Why is the Brownian noise-equivalent acceleration flat in frequency, even at resonance?

QUESTION

My accelerometer has a silicon proof mass of 10 mg, etched through the full thickness of the wafer and held by springs in vacuum. Its quality factor is Q = 10000. The thermal noise has been quoted to me as a single acceleration density,

    a_n = √(4 k_B T b) / m = √(4 k_B T ω₀ / (m Q)),

with no frequency in it. But the thermal motion of a resonator with such a Q has a tall peak at ω₀. Where does the peak go? Where does 4 k_B T b come from? Which Q belongs in the formula if a feedback loop damps the mass? And what is the number for my device?

ANSWER

The thermal force and the inertial force act on the same mass at the same point of the equation of motion. The resonance amplifies both by the same factor, and this factor cancels when the noise is expressed as an acceleration. What remains is the density of the thermal force divided by m. Here is the derivation, starting from the premises.

1. Premises and conventions

(a) The mass m moves along one axis. Its displacement x is measured relative to the frame, from the rest position. The spring force is −k x and the damping force is −b ẋ, with constants k > 0 and b > 0. Both forces are exerted by parts that move with the frame.

(b) The damping comes with a fluctuating force F(t) of zero mean. It is stationary and white, and its statistics do not change when the frame accelerates.

(c) With the frame at rest and no feedback, the mass is in classical thermal equilibrium at temperature T.

(d) Spectral densities are one-sided and refer to the cyclic frequency f in Hz. The mean square of a quantity y is therefore

    ⟨y²⟩ = ∫ S_y(f) df, from f = 0 to ∞.

The angular frequency is ω = 2πf. An amplitude density is the square root of a spectral density, so a_n has the unit (m/s²)/√Hz.

(e) The undamped angular frequency is ω₀ = √(k/m), and the quality factor is defined by Q = m ω₀ / b.

2. Equation of motion

Let y(t) be the position of the frame in an inertial system. Up to a constant, the position of the mass in that system is y + x. Newton's second law reads

    m (ÿ + ẍ) = −k x − b ẋ + F(t).

Write a(t) = ÿ for the acceleration of the frame, which is the quantity to be measured. Moving the known terms to the left gives

    m ẍ + b ẋ + k x = F(t) − m a(t).     (1)

The right-hand side holds the whole argument in small: the thermal force and the acceleration enter through the single combination F − m a.

3. The thermal force as an equivalent acceleration

Compare two copies of the device that start with the same x and the same ẋ.

Copy A has its frame at rest and feels the thermal force F(t). Copy B feels no thermal force, but its frame has the acceleration

    a_eq(t) = −F(t) / m.     (2)

The right-hand side of (1) is F(t) in both cases. The two copies obey the same linear differential equation with the same initial values, so they have the same x(t). A readout of x cannot tell them apart.

Equation (2) thus gives the acceleration that stands for the thermal force. Multiplying a signal by the constant −1/m multiplies its spectral density by 1/m², hence

    S_a = S_F / m².     (3)

No spring constant and no resonance curve has been used. Since F is white by premise (b), S_a is independent of frequency. What is left to find is the level S_F.

4. Response of the displacement

To find S_F, I need the displacement that a force produces. Take the force as the real part of F̂ e^(iωt) and look for a steady solution x = Re[x̂ e^(iωt)]. Each time derivative gives a factor iω, so (1) with a = 0 becomes

    (k − m ω² + iωb) x̂ = F̂.

The response function χ = x̂/F̂ and its squared magnitude are

    χ(ω) = 1 / (k − m ω² + iωb),
    |χ(ω)|² = 1 / [(k − m ω²)² + b² ω²].     (4)

For a stationary input to a stable linear system, the output density is the input density times the squared magnitude of the response. Therefore

    S_x(f) = S_F |χ(2πf)|².     (5)

5. The level of the thermal force

In classical equilibrium the probability density of x is proportional to exp[−k x² / (2 k_B T)]. This is a Gaussian, and its variance is

    ⟨x²⟩ = k_B T / k.     (6)

The same variance must come out when (5) is integrated over all frequencies:

    S_F ∫ |χ(2πf)|² df = k_B T / k.     (7)

The integral can be done by hand. Put ω = ω₀u, so that df = ω₀ du / (2π). With m ω₀² = k and b ω₀ = k/Q, the denominator in (4) becomes k² D(u), where

    D(u) = (1 − u²)² + u²/Q².

This leaves

    ∫ |χ|² df = [ω₀ / (2π k²)] J,   J = ∫ du / D(u), from 0 to ∞.     (8)

Now replace u by 1/u. The limits change places, du becomes −du/u², and D(1/u) = D(u)/u⁴. The result is

    J = ∫ u² du / D(u), from 0 to ∞.

J is also half the sum of its two forms:

    J = ½ ∫ (1 + u²) du / D(u).

Divide numerator and denominator by u²:

    J = ½ ∫ (1 + 1/u²) du / [(u − 1/u)² + 1/Q²].

The numerator is the differential of v = u − 1/u, and v increases from −∞ to ∞ as u goes from 0 to ∞. So

    J = ½ ∫ dv / (v² + 1/Q²), from −∞ to ∞,
      = ½ · πQ = πQ/2.     (9)

Insert this in (8) and use Q = k/(b ω₀), which follows from Q = m ω₀/b and m ω₀² = k:

    ∫ |χ|² df = ω₀ Q / (4 k²) = 1 / (4 b k).     (10)

Equation (7) then reads S_F / (4 b k) = k_B T / k. The spring constant cancels, and

    S_F = 4 k_B T b.     (11)

The velocity offers a check. Its density is ω² S_x, and its integral contains ∫ u² du / D(u), which has just been shown to equal J. The mean square velocity is therefore

    ⟨ẋ²⟩ = ω₀² ⟨x²⟩ = (k/m)(k_B T/k) = k_B T / m.

This is the equipartition value for the kinetic energy. One white force density thus gives both the potential and the kinetic energy their thermal mean of ½ k_B T.

6. The result

Put (11) into (3) and take the square root:

    a_n = √S_a = √(4 k_B T b) / m.     (12)

With b = m ω₀/Q from premise (e), this becomes

    a_n = √(4 k_B T ω₀ / (m Q)).     (13)

The unit is right: k_B T b has the unit J·kg/s = kg² m²/s³. Its square root divided by kg is m/s^(3/2), which equals (m/s²)/√Hz.

Two conventions matter when numbers are put in. First, ω₀ in (13) is an angular frequency. Inserting the cyclic frequency f₀ = ω₀/(2π) in its place would make the result too small by a factor √(2π). Second, the density is one-sided. If the same mean square is spread over positive and negative f, the spectral density is 2 k_B T b/m² instead of 4 k_B T b/m².

Over a frequency band of width B, integration of the constant density gives the rms noise

    a_rms = a_n √B.     (14)

There is also a form without ω₀. For Q > ½ the free motion has the amplitude factor e^(−bt/(2m)). The squared amplitude, and with it the energy envelope, falls by a factor e in the time τ = m/b = Q/ω₀. So

    a_n = √(4 k_B T / (m τ)).     (15)

Two devices with equal m, T and τ have the same thermal acceleration noise, whatever their resonance frequencies are. At fixed b, doubling the mass halves a_n. At fixed ω₀ and Q, the mass must be four times as large to halve a_n, because b then grows in proportion to m.

7. Where the peak goes

The peak is present in the displacement. From (4), |χ(0)| = 1/k at zero frequency and |χ(ω₀)| = 1/(b ω₀) = Q/k at ω₀. The amplitude density √S_x at ω₀ is Q times its value at zero frequency.

Now let the frame have an acceleration with density S_a,sig. By (1), the signal in the displacement has the density m² |χ|² S_a,sig, while the thermal noise in the displacement has the density |χ|² S_F. Their ratio is

    signal / noise = m² S_a,sig / S_F.

The factor |χ|² has dropped out. It is finite and greater than zero at every finite frequency because b > 0, so the division is allowed at ω₀ as well. At resonance you see Q times more thermal motion than at low frequency, and also Q times more motion per unit of acceleration.

8. Which Q belongs in the formula under feedback

Suppose a control loop applies the force −k_f x − b_f ẋ to the mass, and suppose the loop adds no noise of its own. Let k + k_f > 0 and b + b_f > 0, so that the motion is stable. Equation (1) becomes

    m ẍ + (b + b_f) ẋ + (k + k_f) x = F(t) − m a(t).     (16)

The left-hand side has changed, but the right-hand side has not. The argument of section 3 applies word for word, and S_a = S_F/m² = 4 k_B T b/m² as before. The b in this formula is the damping that is coupled to the thermal bath. The electronic part b_f does not appear.

For (13) this means that ω₀ and Q are to be taken with the loop open. If you insert the closed-loop values instead, their ratio ω₀/Q is (b + b_f)/m, and the calculated density is wrong by the factor √((b + b_f)/b).

The motion itself does change. The integral (10) holds for any positive damping and stiffness, so with the replaced constants

    ⟨x²⟩ = 4 k_B T b / [4 (b + b_f)(k + k_f)]
         = k_B T b / [(b + b_f)(k + k_f)].     (17)

With k_f = 0 and b_f > 0, the thermal motion is smaller than k_B T/k by the factor b/(b + b_f). At each frequency the response to acceleration and the amplitude density of the thermal displacement change by the same factor, so the noise-equivalent acceleration stays where it was.

In a force-balanced sensor the recorded quantity may be the feedback force instead of x. That force is a linear function of x. At each frequency where its transfer factor is not zero, the factor multiplies signal and thermal noise alike and cancels again.

9. What is not flat

The cancellation works for noise that enters as a force on the mass. Readout noise enters later. Let the readout of the open-loop device add a displacement error with density S_r, uncorrelated with F. To refer it to the input, divide by m² |χ|². The total is

    S_a,total = 4 k_B T b / m²
                + S_r [(ω₀² − ω²)² + ω₀² ω²/Q²].     (18)

The second term does depend on frequency. For white S_r it equals S_r ω₀⁴ at zero frequency and S_r ω₀⁴/Q² at ω₀. A total noise curve with a dip near resonance is thus compatible with a flat Brownian part: the dip belongs to the readout term.

10. Numbers for your device

You give m = 10 mg and Q = 10000. Two more inputs are needed, and I assume them: a temperature T = 300 K and an undamped frequency f₀ = 1000 Hz. All losses behind Q are treated as the viscous damping of premise (a). The results below belong to this model.

The constants of the oscillator are

    ω₀ = 2πf₀ = 6280 rad/s
    k = m ω₀² = 395 N/m
    b = m ω₀/Q = 6.28 × 10⁻⁶ kg/s
    τ = m/b = 1.59 s

The thermal force density from (11) is

    √S_F = √(4 k_B T b) = 3.23 × 10⁻¹³ N/√Hz.

Dividing by the mass gives the noise-equivalent acceleration:

    a_n = 3.23 × 10⁻⁸ (m/s²)/√Hz.

In units of the standard gravity g_n = 9.80665 m/s², this is 3.29 × 10⁻⁹ g_n/√Hz. Over a band of B = 100 Hz, equation (14) gives a_rms = 3.23 × 10⁻⁷ m/s².

To watch the cancellation happen, evaluate the thermal displacement density √S_x and the response m|χ| separately at three frequencies, then divide:

    f = f₀/10
      √S_x: 0.826 fm/√Hz
      m|χ|: 25.6 fm per µm/s²
      ratio: 0.0323 (µm/s²)/√Hz

    f = f₀
      √S_x: 8170 fm/√Hz
      m|χ|: 2.53 × 10⁵ fm per µm/s²
      ratio: 0.0323 (µm/s²)/√Hz

    f = 10 f₀
      √S_x: 0.00826 fm/√Hz
      m|χ|: 0.256 fm per µm/s²
      ratio: 0.0323 (µm/s²)/√Hz

The first two lines of each group change with frequency, and the third line does not.

The cancellation of |χ|² in section 7 can be followed through the resonance itself by plotting the thermal displacement density √S_x together with the displacement density that a frame acceleration of 1 (µm/s²)/√Hz produces, for m = 10 mg, Q = 10000, T = 300 K and f₀ = 1000 Hz. Both curves have the same peak, and their vertical distance on the logarithmic axis stays the same at every frequency. This constant distance is the flat acceleration noise.

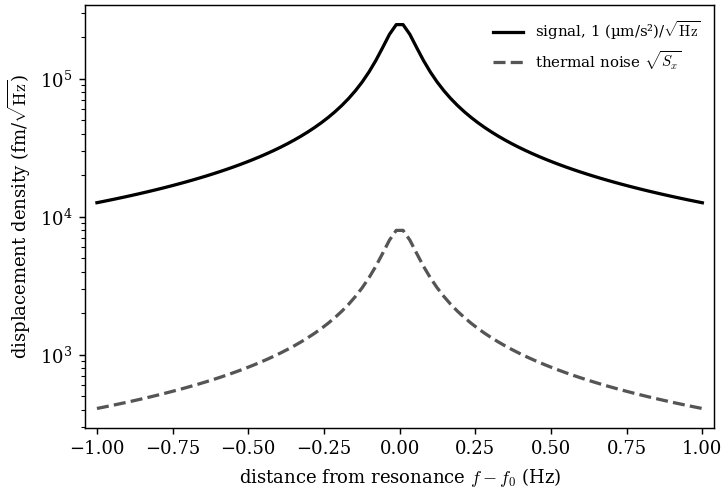

The peak also passes the equipartition test. Dividing (10) by |χ(ω₀)|² = Q²/k² gives an equivalent bandwidth of ω₀/(4Q) = πf₀/(2Q), which is 0.157 Hz here. The peak density S_x(f₀) times this bandwidth is ⟨x²⟩, and its square root is 3.24 pm. Equation (6) gives √(k_B T/k) = 3.24 pm directly.

So the thermal motion of your mass is concentrated around f₀, while the acceleration noise that it represents has the single density a_n = 3.23 × 10⁻⁸ (m/s²)/√Hz at every frequency of the model.